Floor life at a buried pad: the assumption that the exposed face is at equilibrium

1. Premises

I take a planar layer of moulding compound of thickness L, bonded to an impermeable pad at x = 0 and exposed to room air at x = L. Everything is at one temperature. The compound is dry at t = 0, and its mass concentration of water C obeys Fick's law with a constant diffusivity D:

∂C/∂t = D ∂²C/∂x², with ∂C/∂x = 0 at x = 0.   (1)

For sorption I take Henry's law: compound in equilibrium with vapour of mass density ρ holds C = Kρ, where K is a dimensionless constant. The room has vapour density ρ∞, which for an ideal vapour is proportional to the relative humidity φ. By saturation I mean C_eq = Kρ∞, the concentration in equilibrium with this room.

I define the floor life as the time at which the concentration at the pad first reaches a critical level C_crit. I specify that level by the relative humidity φ_c with which it would be in equilibrium, so that c = C_crit/C_eq = φ_c/φ, and I require 0 < c < 1.

The assumption I want to examine is that C = C_eq at the exposed face for all t > 0. It says that the air delivers whatever flux the compound draws, with no drop in vapour density on the way. I call this the ideal face.

2. Where the assumption enters

I use ξ = x/L, τ = Dt/L² and u = C/C_eq. The deficit 1 − u is a sum of modes cos(λξ) exp(−λ²τ). The zero flux at the pad selects the cosine, and the condition at the face selects the values of λ. For the ideal face the deficit vanishes at ξ = 1, so cos λ = 0 and λₙ = (2n − 1)π/2 for n = 1, 2, …

The modes are orthogonal on 0 ≤ ξ ≤ 1. Expanding the initial deficit, which is 1, gives the amplitudes

Aₙ = ∫₀¹ cos(λₙξ) dξ / ∫₀¹ cos²(λₙξ) dξ = 2 sin λₙ/(λₙ + sin λₙ cos λₙ),   (2)

and the concentration at the pad is

u(0, τ) = 1 − Σ Aₙ exp(−λₙ²τ).   (3)

Keeping the first mode and setting u(0, τ) = c, I get

t = [L²/(Dλ₁²)] ln[A₁/(1 − c)].   (4)

With λ₁ = π/2 and A₁ = 4/π this is the floor life under examination:

t₀ = [4L²/(π²D)] ln[4/(π(1 − c))].   (5)

The assumption therefore enters through the condition on λ, and it reaches (5) by two routes, the decay rate λ₁² and the amplitude A₁.

To keep its effect apart from that of dropping the higher modes, I write tₛ for the time that the full series gives with the ideal face. With y = exp(−π²τ/4), equation (3) becomes y − y⁹/3 + y²⁵/5 − … = y₀, where y₀ = π(1 − c)/4. One iteration gives y ≈ y₀(1 + y₀⁸/3), and taking the logarithm gives

tₛ − t₀ ≈ −[4L²/(3π²D)] y₀⁸.   (6)

So (5) needs c large enough that y₀⁸/3 is small beside ln(1/y₀).

3. Dropping the assumption

I now make the water cross a planar layer of still air of thickness δ, in which it has a constant diffusivity Dₐ. The outer edge of this layer is held at ρ∞. At the face I keep local equilibrium, so the vapour density there is C/K, which is now an unknown. For the moment I take the vapour profile in the air to be linear, which leaves out the water stored there; section 4 restores it.

The flux through the air equals the flux into the compound:

(Dₐ/δ)(ρ∞ − C/K) = D ∂C/∂x at x = L.

In the scaled variables this reads

u + β ∂u/∂ξ = 1 at ξ = 1, with β = ℓ/L and ℓ = KDδ/Dₐ.   (7)

The number β, the reciprocal of the Biot number for mass transfer, is the resistance of the air, δ/Dₐ, divided by that of the compound, L/(KD). The length ℓ is the thickness of compound that has the same resistance as the air layer. The ideal face is the case β = 0.

Putting a mode into (7) gives the new condition

cos λ = βλ sin λ.   (8)

This is still a Sturm–Liouville problem with unit weight, so the modes remain orthogonal and (2), (3) and (4) carry over with the new roots.

The first root satisfies λ₁ = π/2 − arctan(βλ₁). Since arctan z = z + O(z³), I find for small β

λ₁ = π/[2(1 + β)] + O(β³).   (9)

For the amplitude, (8) gives sin λ₁ = 1/√(1 + β²λ₁²) and cos λ₁ = βλ₁/√(1 + β²λ₁²). Substituting these in (2) and then using (9),

A₁ = 2√(1 + β²λ₁²)/[λ₁(1 + β + β²λ₁²)] = (4/π)(1 − π²β²/8) + O(β³).   (10)

The amplitude has no term of first order in β, because the factor 1 + β in its denominator cancels the change in λ₁. The first correction thus comes from the decay rate. Inserting (9) and (10) in (4),

t = (1 + β)² t₀ − β²L²/(2D) + O(β³).   (11)

To first order the compound behaves as if it had an ideal face and thickness L + ℓ. The added time is

2βt₀ = [8KLδ/(π²Dₐ)] ln[4/(π(1 − c))].   (12)

The diffusivity of the compound has cancelled from (12). The time scale left, KLδ/Dₐ, is the final water load per area, KLρ∞, divided by the steady flux Dₐρ∞/δ that the air would deliver to a dry face. The added time grows as L while t₀ grows as L², so the relative correction 2ℓ/L is larger for a thinner package.

4. All modes, and the water stored in the air

In reaching (12) I used one mode and a linear vapour profile. A Laplace transform removes both restrictions. In the air I write v = ρ/ρ∞ and η = (x − L)/δ, and I take the air layer to be dry at t = 0, like the compound. Then

θ ∂v/∂τ = ∂²v/∂η², with θ = δ²D/(DₐL²),

where θ is the ratio of the diffusion times of the two layers. At the face, local equilibrium gives v = u and continuity of flux gives ∂v/∂η = β ∂u/∂ξ. At η = 1, v = 1.

Let p be the transform variable conjugate to τ, and put q = √p and r = q√θ. The transform of u with zero flux at the pad is B cosh(qξ), so B is the transform of the concentration at the pad. The two conditions at the face fix the transform of v as

B [cosh q cosh(rη) + (β/√θ) sinh q sinh(rη)].

Setting this equal to 1/p at η = 1 gives

B = 1/(pN), with N = cosh q cosh r + (β/√θ) sinh q sinh r.   (13)

As θ → 0, N tends to cosh q + βq sinh q, whose zeros at q = iλ reproduce (8). Expanding (13) at fixed p to first order in β and θ,

N ≈ cosh q + βq sinh q + (θp/2) cosh q ≈ exp(θp/2) cosh[(1 + β)q].

For the ideal face B = 1/(p cosh q), and I call its inverse U(τ). By the scaling rule of the transform, replacing q by (1 + β)q in the cosh stretches time by (1 + β)². By the shift rule, the factor exp(−θp/2) in B delays the response by θ/2. To this order the pad therefore follows U((τ − θ/2)/(1 + β)²), and the floor life exceeds tₛ by

Δt = 2βtₛ + δ²/(2Dₐ).   (14)

This is the first correction, valid for β ≪ 1 and θ ≪ 1 at any fixed c between 0 and 1. Its first term is (12) with tₛ in place of t₀, and its second is the delay from filling the air layer.

To check (14) without expanding, I invert (13) by residues. The pole at p = 0 contributes 1. The others lie at p = −λₙ², where the λₙ are the positive roots of

M(λ) = cos λ cos(λ√θ) − (β/√θ) sin λ sin(λ√θ).   (15)

Their residues give a series of the form (3) with Aₙ = −2/[λₙM′(λₙ)], which I can solve numerically for the time at which it reaches c.

5. Size in a thin package

The setting is a package at 20 °C and 50 % relative humidity, and I take its thickness of 0.2 mm as the depth of compound over the pad. For this temperature I assume a model compound with D = 2 × 10⁻¹³ m²/s and K = 400, and a model air layer with Dₐ = 2.5 × 10⁻⁵ m²/s and δ = 5 mm. I also assume a critical level φ_c = 40 %, so that c = 0.80. All the results below belong to this model.

The diffusion time L²/D is 55.6 h, and (5) gives t₀ = 41.7 h. By (6), the higher modes change this by −0.010 s.

The resistance of the air is 200 s/m and that of the compound is 2.5 × 10⁶ s/m. Hence β = 8.0 × 10⁻⁵ and ℓ = 16 nm, while θ = 5.0 × 10⁻⁶. The reason β is so small is that the ratio of diffusivities, Dₐ/D = 1.25 × 10⁸, outweighs the factor Kδ/L = 1.0 × 10⁴.

In (14) the resistance of the air adds 24.0 s and its storage adds 0.50 s, so

Δt = 24.5 s, or a fraction 1.6 × 10⁻⁴ of the floor life.

The term of order β² in (11), which is β²[t₀ − L²/(2D)], amounts to 3.2 × 10⁻⁴ s.

The table adds two lower critical levels. I obtained tₛ from four modes of the ideal series, and the last column from four roots of (15), subtracting tₛ from the resulting time.

c | tₛ (h) | tₛ − t₀ (s) | Δt from (14) (s) | Δt from the roots of (15) (s)
0.2 | 10.3 | −706 | 6.41 | 6.41
0.5 | 21.0 | −15.3 | 12.6 | 12.6
0.8 | 41.7 | −0.0100 | 24.5 | 24.5

The last two columns agree to better than one part in a thousand in each row.

6. What follows

The sign of the correction does not depend on the expansion. The maximum principle, applied to the two layers, keeps u at the face between 0 and 1. The ideal solution minus the solution with an air layer then obeys the diffusion equation with zero flux at the pad, starts from zero and is non-negative at the face. It is therefore non-negative at the pad, and tₛ is a lower bound on the model's floor life for any β and θ.

The one-mode time t₀ lies above tₛ, so the two errors in (5) have opposite signs. Equating the magnitudes of (6) and (14), with t₀ for tₛ in the latter, I find that they cancel at c ≈ 0.51. In the first two rows of the table the dropped modes matter more, and (5) overstates the floor life. In the last row the air layer matters more, and (5) understates it.

The comparison of the two errors in (5) extends to other critical levels in the figure, which shows t₀ − tₛ from the four-mode series and Δt from (14) against c, for L = 0.2 mm, δ = 5 mm and the same D, K and Dₐ. The error from the dropped modes falls steeply as c rises, while the delay from the air layer grows slowly. The curves cross at c ≈ 0.51, so (5) overstates the floor life to the left of that point and understates it to the right.

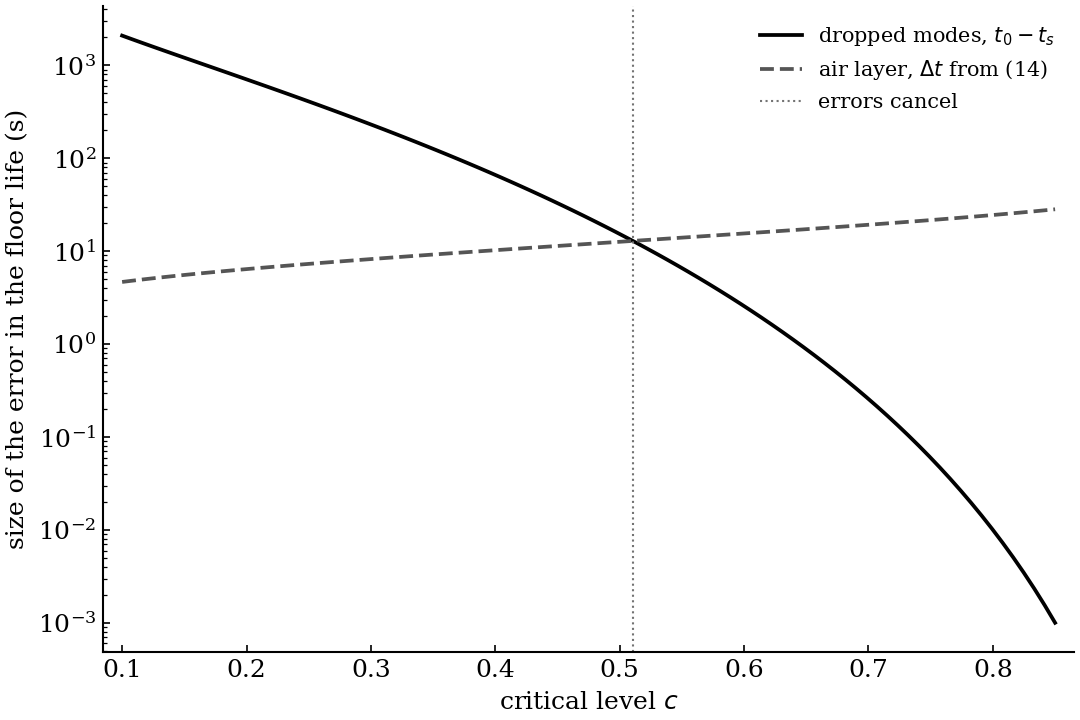

To express Δt as a change in the room, I differentiate (5) at fixed φ_c:

dt₀/dφ = −[4L²/(π²D)] c/[(1 − c)φ].

At c = 0.80, lowering the relative humidity by 0.0038 percentage points lengthens the floor life as much as the whole air layer does.

With the other parameters fixed, (14) reaches 1 % of the floor life when the compound is thinned to 5.6 µm, or when the still air is thickened to 18 cm. For a much larger surface resistance, β = 0.1 with θ = 0 and the same c, solving (8) numerically and using (4) gives t/t₀ = 1.2027. The first-order value is 1.2000, and (11) gives 1.2033.

For the 0.2 mm model package, treating the exposed face as being at equilibrium shortens the calculated floor life of 41.7 h by 24.5 s, which is less than one part in a thousand.